Suppose you want a p-type silicon wafer in which excess carriers survive for as long as the bulk allows. The wafer is 200 µm thick, with a bulk lifetime of 1 ms. Let's allow its two faces together to add a tenth of the bulk recombination rate. You can choose the fixed charge in the coating: its sign and its size.

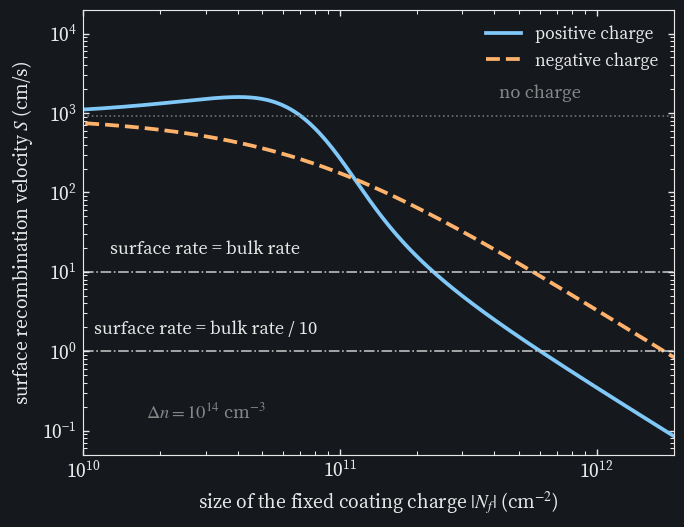

Our target is the lower dash-dotted line, at $S = 1$ cm/s. Here $S$ is the recombination rate per area of surface, divided by the excess carrier density. Follow the line from the left until it meets the blue curve, and read the charge below. That is your minimum positive charge.

Now continue to the orange curve. It gets there only near the right edge, at about $1.8\times10^{12}$ cm$^{-2}$. Divide that by your blue reading: negative charge has to be about three times as large.

Why three? Recombination needs an electron and a hole at the same trap. Strong positive charge crowds electrons to the surface and drives holes away, so the traps wait for holes. Strong negative charge makes them wait for electrons. The traps in this model capture electrons ten times as readily as holes, so waiting for holes is the better brake. On the steep right-hand side, $S$ falls roughly as the inverse square of the charge. Making up a factor of ten in capture therefore takes $\sqrt{10}\approx 3.2$ times the charge.

So I would choose positive charge, and set it at $10^{12}$ cm$^{-2}$, a size found in silicon nitride coatings. Go up from there to blue: $S$ is about a third of our limit. Since $S$ scales with the number of traps, that leaves room for an interface with nearly three times as many.

We may need that room. The trap parameters here are only rough, typical values, and your interface may have more traps, or traps that capture holes more readily. Either would raise $S$. Test the finished coating before you rely on the margin.

What if your process can deliver only $5\times10^{10}$ cm$^{-2}$? Look at the left side: the order of the curves is reversed, and blue even lies above the dotted line for no charge. In p-type material electrons are the scarce partner, and a little positive charge supplies them to the traps. Here you would choose negative charge, for an $S$ about four times lower than with positive. The exact charges on this side are rough, because charge held by the traps themselves is left out. And neither sign comes near our target.

So settle how much charge the coating can hold before you settle its sign. The place where the curves cross is where your choice changes.